NEUTRALISATION FRONT FOR EQUAL ACID AND BASE DIFFUSIVITIES
Limits and scaling: solution key

Problem. A model resist film contains a base quencher at uniform concentration Q. A knife-edge EUV exposure releases acid at concentration H in the half-space x < 0 and none in x > 0, with H > Q. Acid and base neutralise one to one, instantaneously, and both diffuse with the same constant diffusivity D during a bake of duration t. Find the front position x_f, its scaling and limiting forms, the crossovers, and the numbers for the data below.

Data. D = 1 nm²/s and t = 60 s are given. The concentrations H = 0.20 nm⁻³ and Q = 0.05 nm⁻³ are assumed model parameters.

Conventions. Concentrations count molecules per volume. The film is unbounded along x and uniform across it. The product salt is inert, and no acid or base is lost by any other route. Positive x_f means that the front has moved into the unexposed side. The function erfinv is the inverse of erf, and ln is the natural logarithm.

(a) Front law [4 marks]

Neutralisation at t = 0 leaves acid h0 = H − Q at x < 0 and base q0 = Q at x > 0. Let R be the neutralisation rate per volume. Then

∂h/∂t = D ∂²h/∂x² − R,   ∂q/∂t = D ∂²q/∂x² − R.

Subtraction removes R. The difference u = h − q obeys ∂u/∂t = D ∂²u/∂x², with u = h0 at x < 0 and u = −q0 at x > 0 initially. Its solution is

u = (h0 − q0)/2 − [(h0 + q0)/2] erf[x/(2√(Dt))].

Instantaneous neutralisation forbids coexistence, so h = max(u, 0) and q = max(−u, 0). The front is the zero of u. Because u decreases strictly with x from h0 to −q0, there is one zero:

x_f = 2√(Dt) ξ,   ξ = erfinv(s),   s = (h0 − q0)/(h0 + q0) = 1 − 2Q/H.

The front stays at the knife edge if Q = H/2. It advances for smaller Q and retreats for larger Q.

(b) Dimensional analysis [3 marks]

The variables are x_f, D, t, h0 and q0. Multiplying both concentrations by one factor multiplies u by that factor and leaves its zero in place. The concentrations therefore enter through r = h0/q0 alone. The one length that D and t can form is √(Dt), up to a numerical factor. Hence

x_f = √(Dt) F(r),   F(r) = 2 erfinv[(r − 1)/(r + 1)].

Exchanging h0 and q0 reverses the sign of s, so F(1/r) = −F(r). The case r > 1 therefore supplies the case r < 1.

At fixed r the law x_f ∝ √(Dt) holds for all D and t in this model. Small and large values of D or t differ in scale, with no correction terms. The speed is dx_f/dt = x_f/(2t) = ξ√(D/t). A crossover in time requires another length or another rate, as in (f) and (g).

(c) Nearly balanced acid and base [4 marks]

Put L = ln r. Then s = tanh(L/2) = L/2 − L³/24 + O(L⁵).

Inverting erf ξ = (2/√π)(ξ − ξ³/3 + …) gives

ξ = (√π/2)(s + πs³/12 + …).

Substitution of s gives

ξ = (√π/4) L [1 − (4 − π)L²/48 + O(L⁴)],

x_f = (√π/2) √(Dt) ln(h0/q0) [1 − (4 − π)L²/48 + O(L⁴)].

The leading displacement is linear in the logarithm of the concentration ratio. The first correction reduces its magnitude on both sides of balance.

(d) Large excess of one species [5 marks]

For r ≫ 1, use erfc ξ = 1 − s = 2/(1 + r). Repeated integration by parts gives

erfc ξ = [exp(−ξ²)/(ξ√π)] [1 − 1/(2ξ²) + O(ξ⁻⁴)].

With y = ξ², the logarithm of this equation becomes

y + ½ ln y = ln[(1 + r)/(2√π)] − 1/(2y) + O(y⁻²).

Without the terms in 1/y and beyond, the root y0 satisfies

2y0 exp(2y0) = (1 + r)²/(2π),   so y0 = ½ W[(1 + r)²/(2π)],

where W is the principal Lambert function, defined by W exp(W) = argument. Restoring the term −1/(2y) shifts the root to y = y0 − 1/(2y0) + O(y0⁻²). Therefore

ξ = √y0 [1 − 1/(4y0²) + O(y0⁻³)].

Expanding y0 for large L gives the elementary form

ξ ≈ √L [1 − ln(4πL)/(4L)].

The limits of the separate concentrations follow:

• h0 → ∞ at fixed q0, or q0 → 0 at fixed h0: x_f → 2√[Dt ln(h0/q0)].
• h0 → 0 at fixed q0, or q0 → ∞ at fixed h0: x_f → −2√[Dt ln(q0/h0)].

Here the arrow means that the ratio of the two sides tends to 1. In terms of the loading, 1 + r = H/Q. The first limit is thus Q → 0 at fixed H, and the second is reached as Q → H from below.

(e) Crossover in concentration ratio [4 marks]

The two leading laws, (√π/4)L and √L, meet at L = 16/π, or r = 163. Both then give ξ = 4/√π = 2.26, whereas the root of the front equation is 1.77. This intersection marks a change of scaling, and the corrections are needed there.

A second criterion compares the cubic form N = (√π/4)L[1 − (4 − π)L²/48] with the Lambert form B = √y0. Their errors are equal and opposite when N + B = 2ξ. Numerical solution gives

ξ = 1.19,   r = 20.5,   relative error ±5.7 %.

For the assumed H this point corresponds to Q = H/(1 + r) = 0.00932 nm⁻³.

Values of ξ:

r | front equation | N | B
3 | 0.477 | 0.476 | 0.696
10 | 0.944 | 0.924 | 1.04
100 | 1.65 | 1.27 | 1.68
1000 | 2.19 | 0.449 | 2.20

In the first two rows N lies closer to the root. In the last two rows B does.

The scaled front position ξ = x_f/(2√(Dt)) is plotted against r for the front equation and for the forms N and B; no other parameter enters. N follows the front equation near balance but turns downward at large r, while B starts too high and approaches the front equation from above. The vertical line at r = 20.5 marks where their errors are equal and opposite.

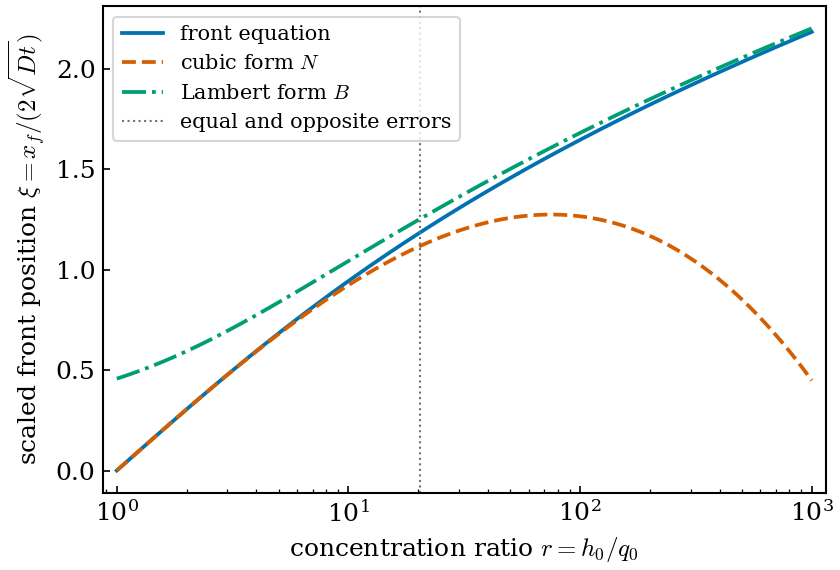

(f) Crossover in time from a blurred edge [5 marks]

Replace the sharp acid step by (H/2) erfc[x/(σ√2)], a step blurred by a Gaussian of standard deviation σ. The quencher remains uniform before neutralisation. Diffusion adds 2Dt to the variance σ², so

u = (H/2) erfc[x/√(2σ² + 4Dt)] − Q,

x_f = ξ √(2σ² + 4Dt).

The new dimensionless group is Dt/σ². Its two regimes are

Dt ≪ σ²:   x_f = √2 ξσ [1 + Dt/σ² + …],
Dt ≫ σ²:   x_f = 2ξ√(Dt) [1 + σ²/(4Dt) + …].

The leading terms are equal at t_b = σ²/(2D), where x_f is √2 times either of them. The first regime covers small D or small t, and the second covers large D or large t. The knife edge is the limit σ → 0, in which t_b vanishes.

For an assumed σ = 3 nm, t_b = 4.50 s. At the given bake time the blurred front lies at 7.66 nm.

(g) Crossover in time from a finite reaction rate [5 marks]

Return to the sharp step with separated h0 and q0, and let R = khq with finite k. The equation for u is unchanged. The point h = q therefore obeys the front law of (a) for every k. The finite rate changes the overlap of acid and base around that point.

Early regime. Since q ≤ q0 and h ≤ h0, the comparison principle bounds each concentration from below by its reaction-free profile times exp(−kq0t) for acid and exp(−kh0t) for base. If both exponents are small, the overlap has the diffusive width scale √(Dt), and the relative losses are at most of first order in these exponents.

Late regime. The slope of u at the front has magnitude

G = (h0 + q0) exp(−ξ²)/[2√(πDt)].

Inside a thin reaction zone, with z = x − x_f, we have h − q ≈ −Gz and D ∂²h/∂z² ≈ kh(h + Gz). Setting z ~ w and h ~ Gw balances DG/w against kG²w². Hence w³ = D/(kG), or

w = √(Dt) (t_k/t)^(1/3),   t_k = 2√π exp(ξ²)/[k(h0 + q0)].

At fixed ξ, the neglected front motion and curvature of u are of relative order ξw/√(Dt), and the neglected explicit time dependence is of order w²/(Dt). Both vanish as t/t_k → ∞. The late width scale grows as t^(1/6) and meets √(Dt) at t = t_k.

For an assumed k = 10 nm³/s, t_k = 2.23 s and w = 2.58 nm at the end of the bake.

(h) Numbers for the sharp knife edge [4 marks]

After neutralisation, h0 = 0.150 nm⁻³ and q0 = 0.0500 nm⁻³, so r = 3 and s = 0.500. Then

√(Dt) = 7.75 nm,   ξ = 0.477,   x_f = 7.39 nm.

The front has advanced into the unexposed side. Its speed at the end of the bake is 0.0616 nm/s.

The leading balanced law gives 7.54 nm, and its first correction brings this to 7.38 nm. The ratio r lies below both crossovers in (e), so the balanced expansion is the appropriate one.

Differentiating x_f = 2√(Dt) erfinv(1 − 2Q/H) at fixed H, D and t gives

dx_f/d(ln Q) = −2√(πDt) exp(ξ²) Q/H = −8.62 nm.

To first order, a 1 % rise in quencher loading shifts the front by −0.0862 nm. Since x_f depends on Q/H, a 1 % rise in acid yield shifts it by the opposite amount.

Final result: x_f = 2√(Dt) erfinv[(h0 − q0)/(h0 + q0)] = 7.39 nm for the model data.